# Berry-corrected phase-space volume and the Středa formula

A magnetic field changes the number of states that a region of $k$ space holds, by an amount set by the Berry curvature. This page derives that statement from the wave-packet equations. It then checks it on a model of a doped MoS₂ layer with two basis states per valley, whose Landau levels can be found in closed form and counted.

## Conventions

The electron has charge $-e$ with $e>0$. Electrons are independent and move in the $xy$ plane, in a static uniform field $\mathbf B=B\hat{\mathbf z}$ with $B>0$. We write $b=eB/\hbar$. Densities are per spin unless stated otherwise.

For an isolated band with energy $\varepsilon(\mathbf k)$ and cell-periodic state $|u\rangle$, the Berry connection, curvature and orbital magnetic moment are

$$\mathbf A=i\langle u|\nabla_k u\rangle,\qquad \Omega=(\nabla_k\times\mathbf A)_z,\qquad m=-\frac{ie}{2\hbar}\big[\langle\nabla_k u|\times(H-\varepsilon)|\nabla_k u\rangle\big]_z .$$

Our premise is the pair of wave-packet equations, which hold for such a band to first order in the fields:

$$\dot{\mathbf x}=\frac1\hbar\nabla_k\varepsilon_B-\dot{\mathbf k}\times\Omega\hat{\mathbf z},\qquad \hbar\dot{\mathbf k}=-e\boldsymbol{\mathcal E}-e\,\dot{\mathbf x}\times\mathbf B .\tag{1}$$

Here $\boldsymbol{\mathcal E}=-\nabla\phi$ is an electrostatic field, and $\varepsilon_B=\varepsilon-mB$ includes the energy of the orbital moment.

## The general statement

Put $\mathbf v=\nabla_k\varepsilon_B/\hbar$ and $\mathbf g=-e\boldsymbol{\mathcal E}/\hbar$. Equations (1) are linear in the four time derivatives, and their solution is

$$J\dot x=v_x-\Omega g_y,\quad J\dot y=v_y+\Omega g_x,\quad J\dot k_x=g_x-bv_y,\quad J\dot k_y=g_y+bv_x,\tag{2}$$

with $J=1+b\Omega$. We require $J>0$.

**The variables are not canonical.** Equations (2) are Hamilton's equations for $\varepsilon_B-e\phi$ with the brackets

$$\{x,k_x\}=\{y,k_y\}=\frac1{\hbar J},\qquad \{x,y\}=\frac{\Omega}{\hbar J},\qquad \{k_x,k_y\}=-\frac{b}{\hbar J},$$

and $\{x,k_y\}=\{y,k_x\}=0$. Curvature gives the two coordinates a nonzero bracket, and the field does the same for the two wave numbers.

**The weighted volume is conserved.** Since $\mathbf v$ and $\Omega$ are functions of $\mathbf k$, and $\mathbf g$ is a function of $\mathbf x$,

$$\nabla_x\cdot(J\dot{\mathbf x})+\nabla_k\cdot(J\dot{\mathbf k})=\Omega\,(\partial_yg_x-\partial_xg_y)+b\,(\partial_{k_y}v_x-\partial_{k_x}v_y)=0 .$$

Both parentheses vanish because $\mathbf g$ and $\mathbf v$ are gradients. The flow therefore preserves $J\,d^2x\,d^2k$.

**The normalisation follows from the brackets.** The inverse of the $4\times4$ bracket matrix has constant entries, apart from its $k_xk_y$ element, which is proportional to $\Omega(\mathbf k)$. It is thus a closed two-form, and Darboux's theorem supplies local canonical coordinates. The bracket matrix has determinant $1/(\hbar^4J^2)$, so the canonical volume element is $\hbar^2J\,d^2x\,d^2k$. One state per canonical volume $(2\pi\hbar)^2$ gives the density of states in phase space,

$$D=\frac{1}{(2\pi)^2}\left(1+\frac{eB\Omega}{\hbar}\right).\tag{3}$$

In equilibrium, with Fermi function $f$ and chemical potential $\mu$, the electron density is

$$n=\int\frac{d^2k}{(2\pi)^2}\,(1+b\Omega)\,f(\varepsilon-mB).\tag{4}$$

The field enters twice: it reweights the states through $\Omega$ and shifts their energies through $m$.

**A filled band.** With $\mu$ in a gap at zero temperature, $f=1$ throughout the band and the energy shift drops out. Integration over the Brillouin zone gives the Středa formula,

$$\frac{\partial n}{\partial B}=\frac{e}{h}\,C,\qquad C=\frac1{2\pi}\int\Omega\,d^2k .\tag{5}$$

By Chern's theorem $C$ is an integer for an isolated band on the closed zone. In a uniform electric field the current is $j_x=-e\int D\,\dot x\,d^2k$. By (2) the velocity term integrates to zero over the zone, which leaves $j_x=\sigma_{xy}\mathcal E_y$ with $\sigma_{xy}=-Ce^2/h=-e\,\partial n/\partial B$.

## The smallest model: two states per valley

A single basis state independent of $\mathbf k$ has no curvature, so we need at least two. We model the layer by two valleys, $\tau=\pm1$, each with the Hamiltonian

$$H_\tau=\gamma\,(\tau k_x\sigma_x+k_y\sigma_y)+M\sigma_z .\tag{6}$$

The $\sigma_i$ are Pauli matrices, $\gamma>0$ is a coupling constant and $2M>0$ is the gap. Spin is a twofold degeneracy: the model has no spin–orbit or spin Zeeman term. The valleys share one chemical potential and one temperature.

The bands have energies $sE$, where $E=\sqrt{M^2+\gamma^2k^2}$, with $s=+1$ for the conduction band and $s=-1$ for the valence band. Define $\cos\theta=M/E$ and $\chi=\arg(\tau k_x+ik_y)$. Eigenvectors that are smooth at $k=0$ are

$$u_{+}=\begin{pmatrix}\cos\frac\theta2\\ e^{i\chi}\sin\frac\theta2\end{pmatrix},\qquad u_{-}=\begin{pmatrix}-e^{-i\chi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

They give $\mathbf A=-s\sin^2(\theta/2)\,\nabla_k\chi$. The angle $\chi$ advances by $2\pi\tau$ around a circle, so the Berry flux through a disc of radius $k$ is

$$\Phi(k)=-s\tau\pi\left(1-\frac ME\right).\tag{7}$$

The curvature is $(2\pi k)^{-1}d\Phi/dk$. In the definition of $m$, the operator $H-\varepsilon$ annihilates the band's own state and equals $-2sE$ on the other one, so $m=(e/\hbar)\,sE\,\Omega$. Hence

$$\Omega=-s\tau\,\frac{\gamma^2M}{2E^3},\qquad m=-\tau\,\frac{e\gamma^2M}{2\hbar E^2}.\tag{8}$$

### What the phase-space formula predicts

Expand (4) to first order in $B$ for the conduction band, using $d^2k/(2\pi)^2=E\,dE/(2\pi\gamma^2)$ after the angular integration. With $n_0$ the zero-field density of one valley at the same $\mu$ and temperature,

$$n_\tau=n_0-\tau\,\frac{eB}{2h}\int_M^\infty\left[\frac{M}{E^2}\,f(E)-\frac ME\,f'(E)\right]dE .$$

The first term in the bracket comes from the phase-space factor and the second from the orbital moment. Together they are the derivative of $-Mf/E$, so

$$n_\tau=n_0-\tau\,\frac{eB}{2h}\,f(M),\qquad n_--n_+=\frac{eB}{h}\,f(M).\tag{9}$$

At zero temperature with $\mu>M$, we have $n_0=k_F^2/4\pi$, where $\gamma^2k_F^2=\mu^2-M^2$. The two contributions are then

$$n_--n_+=\frac{eB}{h}\Big[\underbrace{1-\frac M\mu}_{\text{phase space}}+\underbrace{\frac M\mu}_{\text{moment}}\Big]=\frac{eB}{h}.\tag{10}$$

Each part depends on the doping, and their sum does not.

## Counting the Landau levels

We now solve (6) in the field without wave packets. Replace $\mathbf k$ by $\boldsymbol\Pi=-i\nabla+e\mathbf A_{\rm em}/\hbar$, where $\mathbf A_{\rm em}$ is the electromagnetic vector potential. Then $[\Pi_x,\Pi_y]=-ib$, and $\hat c=(\Pi_x-i\Pi_y)/\sqrt{2b}$ obeys $[\hat c,\hat c^\dagger]=1$. With $w=\gamma\sqrt{2b}$,

$$H_+=\begin{pmatrix}M&w\hat c\\ w\hat c^\dagger&-M\end{pmatrix},\qquad H_-=\begin{pmatrix}M&-w\hat c^\dagger\\ -w\hat c&-M\end{pmatrix}.$$

Let $|j\rangle$ be the number states of $\hat c^\dagger\hat c$. For $j\ge1$, $H_+$ couples the upper component $|j-1\rangle$ to the lower component $|j\rangle$, and $H_-$ couples the upper $|j\rangle$ to the lower $|j-1\rangle$. Each pair is a $2\times2$ block with diagonal entries $\pm M$ and off-diagonal entries of magnitude $w\sqrt j$. Its eigenvalues are

$$\pm E_j,\qquad E_j=\sqrt{M^2+jw^2},\qquad j=1,2,\dots\tag{11}$$

in either valley. One state per valley has no partner: the lower component $|0\rangle$ for $\tau=+1$ and the upper component $|0\rangle$ for $\tau=-1$. This unpaired level has energy

$$E_0=-\tau M.\tag{12}$$

Every level carries the Landau degeneracy $b/2\pi=eB/h$ per unit area.

The paired levels cancel in the difference between the valleys. What remains in the conduction band is the level at $+M$, which belongs to valley $\tau=-1$:

$$n_--n_+=\frac{eB}{h}\,f(M).\tag{13}$$

This is the difference predicted in (9). No expansion was made, so within the model it is exact at every field and temperature. Without the factor $J$, equation (10) would give $(eB/h)\,M/\mu$, in disagreement with the count.

We can also compare the valleys one at a time, at zero temperature. Put $X=(\mu^2-M^2)/w^2=k_F^2/2b$, taken to be non-integer, and let $r=X-\lfloor X\rfloor$. There are $\lfloor X\rfloor$ paired conduction levels below $\mu$, so

$$n_\tau=\frac{eB}{h}\left(\lfloor X\rfloor+\frac{1-\tau}{2}\right)=\frac{k_F^2}{4\pi}-\tau\,\frac{eB}{2h}+\frac{eB}{h}\left(\frac12-r\right).\tag{14}$$

The first two terms are the phase-space result. The last is a sawtooth caused by levels crossing $\mu$. It is the same in both valleys and averages to zero over one period of $X$ at fixed field.

## The filled band

The valence band of (6) has no bottom, so we count the states between a cutoff $-\Lambda$ and the gap, with $\Lambda>M$ and $\gamma^2k_\Lambda^2=\Lambda^2-M^2$. To obtain a nonzero Chern number as well, let each valley have its own mass term $M_\tau=\pm M$. The MoS₂ model is the case $M_+=M_-=M$.

Reversing the mass turns $H_\tau$ into $-\sigma_zH_\tau\sigma_z$. This exchanges the two bands and so reverses the valence curvature. By (7), the valence flux of a valley tends to $\tau\pi\,\mathrm{sgn}\,M_\tau$ at large $k$. Each valley thus contributes $\pm\tfrac12$ to the Chern number, and the two together give

$$C=\tfrac12\,(\mathrm{sgn}\,M_+-\mathrm{sgn}\,M_-).$$

On the Landau side, the paired levels (11) do not depend on the sign of the mass, while the unpaired levels lie at $-\tau M_\tau$:

| $(M_+,M_-)$ | Unpaired levels, $\tau=+1$ and $\tau=-1$ | Number below the gap | $C$ |
|---|---|---|---|
| $(M,M)$ | $-M,\ +M$ | 1 | 0 |
| $(M,-M)$ | $-M,\ -M$ | 2 | 1 |
| $(-M,M)$ | $+M,\ +M$ | 0 | −1 |
| $(-M,-M)$ | $+M,\ -M$ | 1 | 0 |

In each case $1+C$ unpaired levels belong to the valence band. With $X_\Lambda=k_\Lambda^2/2b$ and its fractional part $r_\Lambda$, the valence density of both valleys is

$$n_v=\frac{eB}{h}\big(2\lfloor X_\Lambda\rfloor+1+C\big)=\frac{k_\Lambda^2}{2\pi}+C\,\frac{eB}{h}+\frac{eB}{h}\,(1-2r_\Lambda).\tag{15}$$

The last term comes from levels crossing the cutoff. It vanishes at the fields for which $r_\Lambda=\tfrac12$, and at those fields the counts lie on a straight line of slope $eC/h$, as (5) requires. It also cancels between any two rows of the table at every field, so raising $C$ by one adds exactly $eB/h$ electrons per unit area.

The phase-space calculation reproduces the term $C\,eB/h$. The flux (7) supplies the fraction $1-M/\Lambda$ of it, and the energy shift at the cutoff supplies $M/\Lambda$. As $\Lambda\to\infty$, the whole Středa slope comes from the factor $J$.

In the MoS₂ model the two filled valleys have slopes $\pm e/2h$ that cancel, and $C=0$.

## Numbers for the MoS₂ model

Write $\gamma=at$. For $a$ we take the compiled in-plane lattice constant of bulk 2H-MoS₂, 3.16 Å at 300 K (listed by arXiv:1605.07067). The hopping energy $t$ = 1.1 eV and the gap $2M$ = 1.7 eV are assumed parameters, so the results below are the model's.

These inputs give $\gamma$ = 3.48 eV Å. At the band edge, $|\Omega|$ = 8.36 Å² and $|m|$ = 1.87 Bohr magnetons. In a field of 10 T, the largest value of $|J-1|$ is 0.00127, so $J>0$ holds. The spacing $E_1-M$ is 2.16 meV, and each level holds 2.42 × 10¹¹ cm⁻² per spin.

From here on, densities include both spins. We fix $\mu$ by the zero-field, zero-temperature electron density of both valleys, $n_{\rm tot}=k_F^2/\pi$. The two parts of the valley imbalance (10) are then:

| $n_{\rm tot}$ (cm⁻²) | $\mu-M$ (meV) | Phase-space part (cm⁻²) | Moment part (cm⁻²) | Sum (cm⁻²) |
|---|---|---|---|---|
| 2.0 × 10¹² | 4.45 | 2.52 × 10⁹ | 4.81 × 10¹¹ | 4.84 × 10¹¹ |
| 5.0 × 10¹² | 11.1 | 6.23 × 10⁹ | 4.77 × 10¹¹ | 4.84 × 10¹¹ |
| 5.0 × 10¹³ | 105 | 5.32 × 10¹⁰ | 4.30 × 10¹¹ | 4.84 × 10¹¹ |

The phase-space part is the smaller one in all three rows, and it grows with doping as the Fermi disc encloses more Berry flux. The sum equals the Landau count $2eB/h$ in every row.

A constant gap of one step, $2eB/h$ = 4.84 × 10¹¹ cm⁻², separates the two staircases in the figure, which are the Landau counts (14) of the two valleys against $n_{\rm tot}$ at 10 T and zero temperature. The phase-space densities (9) are straight lines through the middle of every step. They miss the sawtooth in each valley but keep the same separation at every doping.

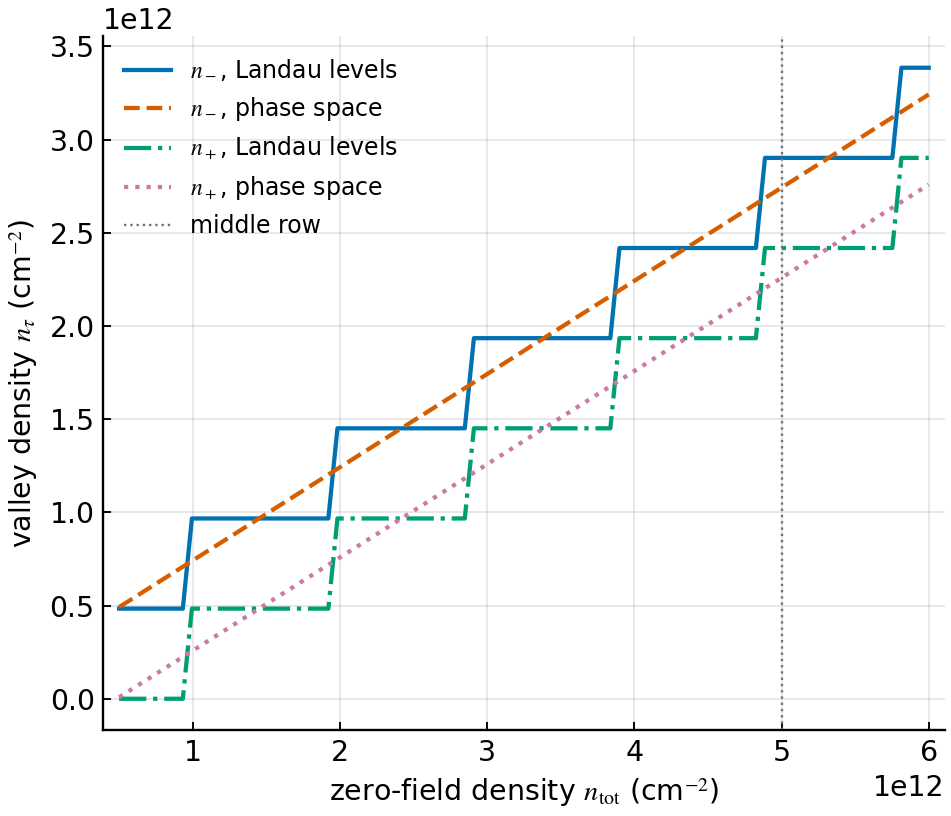

For the middle row, $X$ = 5.17. Valley $\tau=+1$ has 5 occupied conduction levels and valley $\tau=-1$ has 6:

| Method | $n_+$ (cm⁻²) | $n_-$ (cm⁻²) | $n_--n_+$ (cm⁻²) |
|---|---|---|---|
| Phase space, (9) | 2.258 × 10¹² | 2.742 × 10¹² | 4.84 × 10¹¹ |
| Landau levels, (14) | 2.418 × 10¹² | 2.902 × 10¹² | 4.84 × 10¹¹ |

The two methods differ in each valley by the same sawtooth term, 1.60 × 10¹¹ cm⁻². The valley polarisation $(n_--n_+)/(n_-+n_+)$ of the Landau count is 9.09 %. At the same $\mu$ and a temperature of 300 K, the band-edge occupation is $f(M)$ = 0.606, and both (9) and (13) give an imbalance of 2.93 × 10¹¹ cm⁻².